For a small fraction of negative ions, which do not release their electrons, the steady electron density of a gas ionised by an electron beam, with attachment, is approximately
\begin{equation}
n_e=\frac{2S}{\nu_a+\sqrt{\nu_a^2+4bS}},\qquad S=\frac{j_b}{e}\,\frac{K}{W}.
\label{main}
\end{equation}
Here $S$ is the number of ion pairs made per volume and time, $j_b>0$ the magnitude of the beam current density, $e>0$ the elementary charge, $K=-dE/dx>0$ the stopping power, $W$ the energy deposited per ion pair, $b$ the electron--ion recombination coefficient and $\nu_a$ the attachment frequency of a plasma electron. The comments below each take up one symbol or one word of this line. The plasma is homogeneous, wall losses are left out, and the plasma electrons do not ionise.

\subsection*{1. At the quotient $K/W$: what is counted?}

\textbf{Problem.} A beam crosses a thin slab of gas at right angles. Derive $S$, and say why $W$ may not be replaced by the ionisation energy.

\textbf{Solution.} Through each unit of area pass $j_b/e$ beam electrons per unit of time. Each leaves the energy $K\,dx$ in a slab of thickness $dx$. The power deposited per volume is therefore
\begin{equation}
P=\frac{j_b}{e}\,K .
\label{power}
\end{equation}
Define $W$ as the deposited energy divided by the number of all ion pairs that result from it. This number includes pairs made by the electrons which the beam has knocked out. If those electrons spend their energy in the region considered, division of (\ref{power}) by $W$ gives the source in (\ref{main}).

The deposited energy pays for the ionisation energy of every pair, and also for excitation, dissociation and the kinetic energy left to the fragments. Since $W$ is the total divided by the number of pairs, it exceeds the mean ionisation energy whenever any of these other shares is positive. Putting the ionisation energy in its place would count energy spent on excitation as if it had made pairs.

The units confirm the form: $j_b/e$ is a number per area and time, and $K/W$ is a number per length.

\subsection*{2. At the letter $K$: is one value enough?}

\textbf{Problem.} The gas has pressure $p$, temperature $T$ and two electrons per molecule. Use Bethe's formula to find $K$, and find how much $S$ changes along a path $L$ on which the beam loses a small part of its energy.

\textbf{Solution.} The ideal gas law gives the molecular density $N=p/(k_BT)$. For an electron that is non-relativistic and fast compared with the bound electrons, Bethe's formula reads
\begin{equation}
K=\frac{e^4\,2N}{8\pi\varepsilon_0^2E}\,\Lambda,\qquad
\Lambda=\ln\frac{E}{I}+\frac{1-\ln2}{2},
\label{bethe}
\end{equation}
where $E$ is the kinetic energy and $I$ the mean excitation energy of the molecule. The factor $2N$ is the density of bound electrons.

The energy dependence sits in $\Lambda/E$. Because $d\Lambda/d\ln E=1$,
\begin{equation}
\frac{d\ln K}{d\ln E}=\frac1\Lambda-1 .
\label{slope}
\end{equation}
For $\Lambda>1$ this is negative: a slower beam electron deposits more per length. To first order the beam loses the fraction $KL/E$ of its energy on the path $L$. With constant $j_b$ and straight paths, the source then rises by the fraction
\begin{equation}
\frac{\Delta S}{S}=\left(1-\frac1\Lambda\right)\frac{KL}{E}.
\label{rise}
\end{equation}
One value of $K$ serves for the whole region when this fraction is small. The condition concerns the energy lost by the beam, and it holds separately from any condition on the plasma density.

\subsection*{3. At ``steady'': how many balances are there?}

\textbf{Problem.} Let $n_+$ and $n_-$ be the densities of singly charged positive and negative ions. Negative ions are lost by recombination with positive ions, with coefficient $b_i$. Write the balances, and show how many of them are independent once the plasma is neutral.

\textbf{Solution.} Every event adds or removes particles in its own way, so that
\begin{eqnarray}
\dot n_e&=&S-\nu_an_e-b\,n_en_+,\label{el}\\
\dot n_-&=&\nu_an_e-b_i\,n_-n_+,\label{neg}\\
\dot n_+&=&S-b\,n_en_+-b_i\,n_-n_+.\label{pos}
\end{eqnarray}
Subtracting (\ref{el}) and (\ref{neg}) from (\ref{pos}) gives
\begin{equation}
\frac{d}{dt}\,(n_+-n_e-n_-)=0 .
\end{equation}
Volume processes conserve charge, so one of the three balances follows from the other two. The missing third condition is neutrality,
\begin{equation}
n_+=n_e+n_-=(1+\alpha)\,n_e,\qquad \alpha=\frac{n_-}{n_e}.
\label{neutral}
\end{equation}
The beam's own charge is left out here. Its density is $n_b=j_b/(ev_b)$ with $v_b=\sqrt{2E/m_e}$, and (\ref{neutral}) presupposes $n_b\ll n_e$.

Attachment does not appear in (\ref{pos}), because it turns one negative particle into another. It affects the positive ions through the partner with which they later recombine.

\subsection*{4. At the square root: why is $S$ in the numerator?}

\textbf{Problem.} Solve the steady electron balance for given $\alpha$. Then bound the error made by setting $\alpha=0$.

\textbf{Solution.} With (\ref{neutral}), the steady form of (\ref{el}) is
\begin{equation}
b(1+\alpha)\,n_e^2+\nu_an_e-S=0 .
\label{quad}
\end{equation}
The product of the two roots is $-S/[b(1+\alpha)]<0$, so exactly one root is positive:
\begin{equation}
n_e=\frac{-\nu_a+\sqrt{\nu_a^2+4b(1+\alpha)S}}{2b(1+\alpha)} .
\end{equation}
Multiply numerator and denominator by $\nu_a+\sqrt{\nu_a^2+4b(1+\alpha)S}$. The new numerator is $4b(1+\alpha)S$, and the common factor $2b(1+\alpha)$ cancels:
\begin{equation}
n_e=\frac{2S}{\nu_a+\sqrt{\nu_a^2+4b(1+\alpha)S}} .
\label{alpha}
\end{equation}
For $\alpha\to0$ this is (\ref{main}). In this form no two nearly equal numbers are subtracted when $bS\ll\nu_a^2$, and the limits can be read off:
\begin{equation}
n_e\to\sqrt{S/b}\quad(\nu_a\to0),\qquad n_e\to S/\nu_a\quad(b\to0).
\label{limits}
\end{equation}

Call the density from (\ref{main}) $n_e^{(0)}$ and that from (\ref{alpha}) $n_e$. Their ratio is
\begin{equation}
\frac{n_e^{(0)}}{n_e}=\frac{\nu_a+\sqrt{\nu_a^2+4b(1+\alpha)S}}{\nu_a+\sqrt{\nu_a^2+4bS}} .
\end{equation}
The numerator is at least as large as the denominator. It is also at most $\sqrt{1+\alpha}$ times the denominator, since each of its two terms obeys that bound. Therefore
\begin{equation}
1\le\frac{n_e^{(0)}}{n_e}\le\sqrt{1+\alpha} .
\label{bound}
\end{equation}
Setting $\alpha=0$ never makes the density too small, and the relative excess is at most $\alpha/2$.

\subsection*{5. At the denominator: the root is a rate}

\textbf{Problem.} In the limit $b_i\to\infty$ the beam is switched on at $t=0$ in a gas without charges. Find $n_e(t)$ and the rate at which it settles.

\textbf{Solution.} First bound $n_-$. Since $n_+\ge n_-$, equation (\ref{neg}) gives $\dot n_-\le\nu_an_e-b_in_-^2$. Up to any fixed time $n_e\le St$ is bounded, so $n_-$ cannot rise above $\sqrt{\nu_aSt/b_i}$, which tends to zero. Thus $n_+=n_e$ in this limit, and
\begin{equation}
\dot n_e=S-\nu_an_e-b\,n_e^2=b\,(n_1-n_e)(n_e+n_2),\qquad
n_{1,2}=\frac{\Gamma\mp\nu_a}{2b},
\end{equation}
with $\Gamma=\sqrt{\nu_a^2+4bS}$. Here $n_1$ is the steady density. Separation of variables and partial fractions, with $n_1+n_2=\Gamma/b$, give
\begin{equation}
\frac{(n_e+n_2)\,n_1}{(n_1-n_e)\,n_2}=\exp(\Gamma t).
\end{equation}
Solving for $n_e$ and using $n_1n_2=S/b$,
\begin{equation}
n_e(t)=\frac{2S\tanh(\Gamma t/2)}{\Gamma+\nu_a\tanh(\Gamma t/2)} .
\label{time}
\end{equation}
For small $t$ this is $St$, the density without losses. For large $t$ it tends to (\ref{main}), and the remaining difference decays as $\exp(-\Gamma t)$. The square root in the steady density is thus the settling rate. It equals $\nu_a+2bn_1$: recombination enters twice, because an excess electron comes with an excess positive ion.

\subsection*{6. At ``small fraction'': which small fraction?}

\textbf{Problem.} Find $\alpha$ from the remaining balance. Decide whether $\alpha\ll1$ is enough to make the attachment correction in (\ref{main}) meaningful.

\textbf{Solution.} Measure everything against the plasma without attachment, $n_0=\sqrt{S/b}$, and set
\begin{equation}
x=\frac{\nu_a}{\sqrt{bS}},\qquad r=\frac{b_i}{b}.
\end{equation}
The steady form of (\ref{pos}) is $S=b\,n_e^2(1+\alpha)(1+r\alpha)$, hence
\begin{equation}
\frac{n_e}{n_0}=\frac{1}{\sqrt{(1+\alpha)(1+r\alpha)}} .
\label{full}
\end{equation}
The steady form of (\ref{neg}) is $\nu_a=b_i\alpha(1+\alpha)n_e$, or $x=r\alpha(1+\alpha)n_e/n_0$. Inserting (\ref{full}) and squaring,
\begin{equation}
r^2\alpha^2(1+\alpha)=x^2(1+r\alpha).
\label{cubic}
\end{equation}
Divide by $1+r\alpha$. The left side then grows from zero without bound as $\alpha$ grows, so there is one positive solution for every $x>0$.

The two factors in (\ref{full}) have separate meanings. The factor $1+\alpha$ comes from the extra positive ions that neutrality demands. In the factor $1+r\alpha$, the term $r\alpha=\nu_a/(bn_+)$ is the ratio of attachment to recombination in the electron loss. Formula (\ref{main}) keeps the second effect and drops the first. This is justified when $\alpha\ll1$ and $\alpha\ll r\alpha$, that is, when also $r\gg1$.

Weak attachment shows the point. For $x\to0$, (\ref{cubic}) gives $\alpha=x/r$ to first order, and (\ref{full}) becomes
\begin{equation}
\frac{n_e}{n_0}=1-\frac x2\left(1+\frac1r\right)+\dots,
\label{first}
\end{equation}
whereas (\ref{main}) gives $1-x/2+\dots$. For equal coefficients, $r=1$, equation (\ref{cubic}) has the solution $\alpha=x$, and
\begin{equation}
n_e=\frac{S}{\nu_a+\sqrt{bS}}\qquad(b_i=b).
\label{equal}
\end{equation}
Its first correction is twice that of (\ref{main}), however small $\alpha$ may be. The density itself is still right to leading order; its shift by attachment is not.

The electron density relative to that without attachment, $n_e/n_0$, is plotted against $x$ for (\ref{main}) and for the solution of all balances at fixed $r=$ 10 and $r=1$. All three curves start from 1, but the one for $r=1$ at first falls twice as steeply as (\ref{main}), while the one for $r=$ 10 stays only slightly below (\ref{main}).

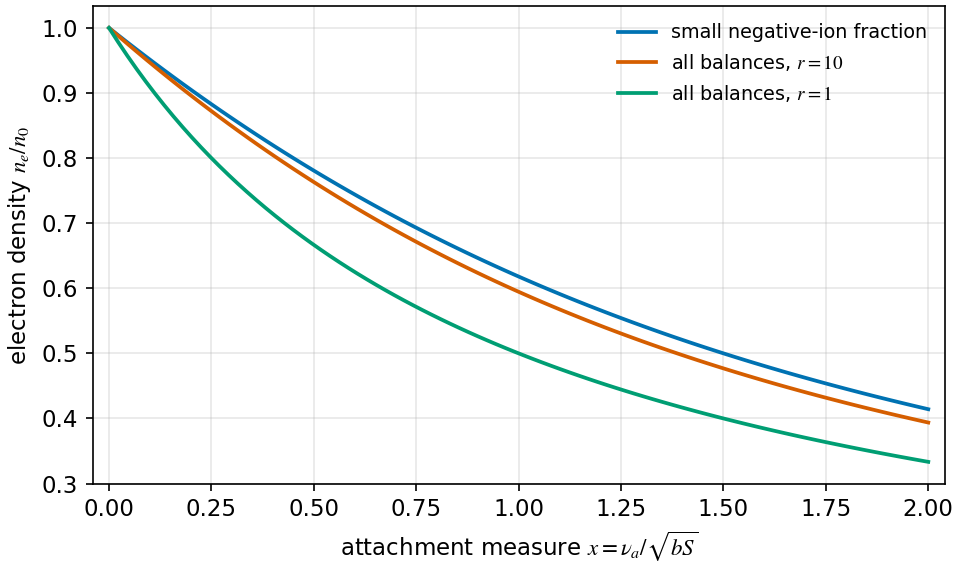

For strong attachment, $r\alpha\gg1$, the steady form of (\ref{el}) with $r\alpha=\nu_a/(bn_+)$ gives
\begin{equation}
n_e=\frac{S}{\nu_a}\,\frac{r\alpha}{1+r\alpha} ,
\end{equation}
which tends to $S/\nu_a$; $\alpha$ itself need not be small.

There is a second way to a small $\alpha$, and it does not lead to (\ref{main}). Let negative ions also release their electrons, with frequency $\nu_d$. Then $\nu_an_e=(b_in_++\nu_d)n_-$, and the net electron loss by attachment is
\begin{equation}
\nu_an_e-\nu_dn_-=\nu_an_e\,\frac{b_in_+}{b_in_++\nu_d} .
\label{detach}
\end{equation}
This net loss equals $b_in_-n_+$, which is $r\alpha$ times the electron--ion recombination $b\,n_en_+$. Detachment leaves (\ref{pos}) unchanged, so (\ref{full}) still holds, now with $\alpha=\nu_a/(b_in_++\nu_d)$. If $\nu_d\gg\nu_a$ and $\nu_d\gg r\nu_a$, both $\alpha$ and $r\alpha$ are small, and the density is close to $\sqrt{S/b}$ whatever the value of $x$. Formula (\ref{main}) thus requires that negative ions disappear without giving back their electrons.

\subsection*{7. At the whole line: a beam in hydrogen}

\textbf{Problem.} A beam of 5 keV and 10 A/m$^2$ crosses 10 cm of hydrogen at 100 Pa and 300 K. The model assumes a mean excitation energy $I=$ 20 eV, an energy per ion pair $W=$ 35 eV, and the coefficients $b=$ 2 × 10⁻¹⁴ m$^3$/s, $b_i=$ 2 × 10⁻¹³ m$^3$/s and $\nu_a=$ 2000 s$^{-1}$. Detachment is left out. Find the steady electron density, and test the premises against the three balances.

\textbf{Solution.} \emph{Source.} The gas density is $N=$ 2.41 × 10²² m$^{-3}$. The beam energy is 0.98 percent of $m_ec^2$, and $E/I=$ 250, so the model uses (\ref{bethe}) for a fast, non-relativistic electron. With $\Lambda=$ 5.67 it gives
\begin{center}
$K=$ 714 eV/m, \quad $S=$ 1.27 × 10²¹ m$^{-3}$s$^{-1}$.
\end{center}
On its path the beam loses 1.4 percent of its energy, and by (\ref{rise}) the source rises by 1.2 percent. One value of $S$ therefore represents the region to that accuracy.

\emph{Density.} Without attachment the density would be $n_0=$ 2.52 × 10¹⁷ m$^{-3}$. The measure of attachment is $x=$ 0.396, and (\ref{main}) gives
\begin{center}
$n_e=$ 2.07 × 10¹⁷ m$^{-3}$.
\end{center}
Attachment lowers the density by 17.9 percent.

\emph{Negative ions.} The ratio of the coefficients is $r=$ 10. The positive solution of (\ref{cubic}) is $\alpha=$ 0.0470, and (\ref{full}) then gives the density that satisfies all three balances. The results compare as follows.
\begin{center}
\begin{tabular}{ll}
Model & $n_e$ in m$^{-3}$\\
\hline
no attachment, $\sqrt{S/b}$ & 2.52 × 10¹⁷\\
small negative-ion fraction, (\ref{main}) & 2.07 × 10¹⁷\\
all balances, (\ref{full}) & 2.03 × 10¹⁷\\
all balances, but $b_i=b$, (\ref{equal}) & 1.81 × 10¹⁷
\end{tabular}
\end{center}
Formula (\ref{main}) exceeds the solution of all balances by 1.9 percent. The bound (\ref{bound}) allows 2.3 percent. In the solution of all balances, attachment takes 32.0 percent of the electrons and recombination takes the rest.

The last row changes one assumption, the ion--ion coefficient. Then $\alpha=x=$ 0.396, and (\ref{main}) lies 14.7 percent above the solution of the balances. The same $S$, $b$ and $\nu_a$ enter both rows, so these three inputs alone do not decide whether (\ref{main}) applies.

\emph{Beam charge.} The beam density is $n_b=$ 1.49 × 10¹² m$^{-3}$, which is 7.3 × 10⁻⁶ of the electron density. This supports its omission from (\ref{neutral}).

\emph{Settling.} In the limit of comment 5 the settling time is $1/\Gamma=$ 97.2 $\mu$s.

For the assumed coefficients, the steady density of this model plasma is 2.1 × 10¹⁷ m$^{-3}$ by (\ref{main}). At fixed gas conditions and coefficients, $S$ is proportional to $j_b$ and $x$ to $j_b^{-1/2}$: a larger beam current moves the plasma towards $\sqrt{S/b}$, a smaller one towards control by attachment.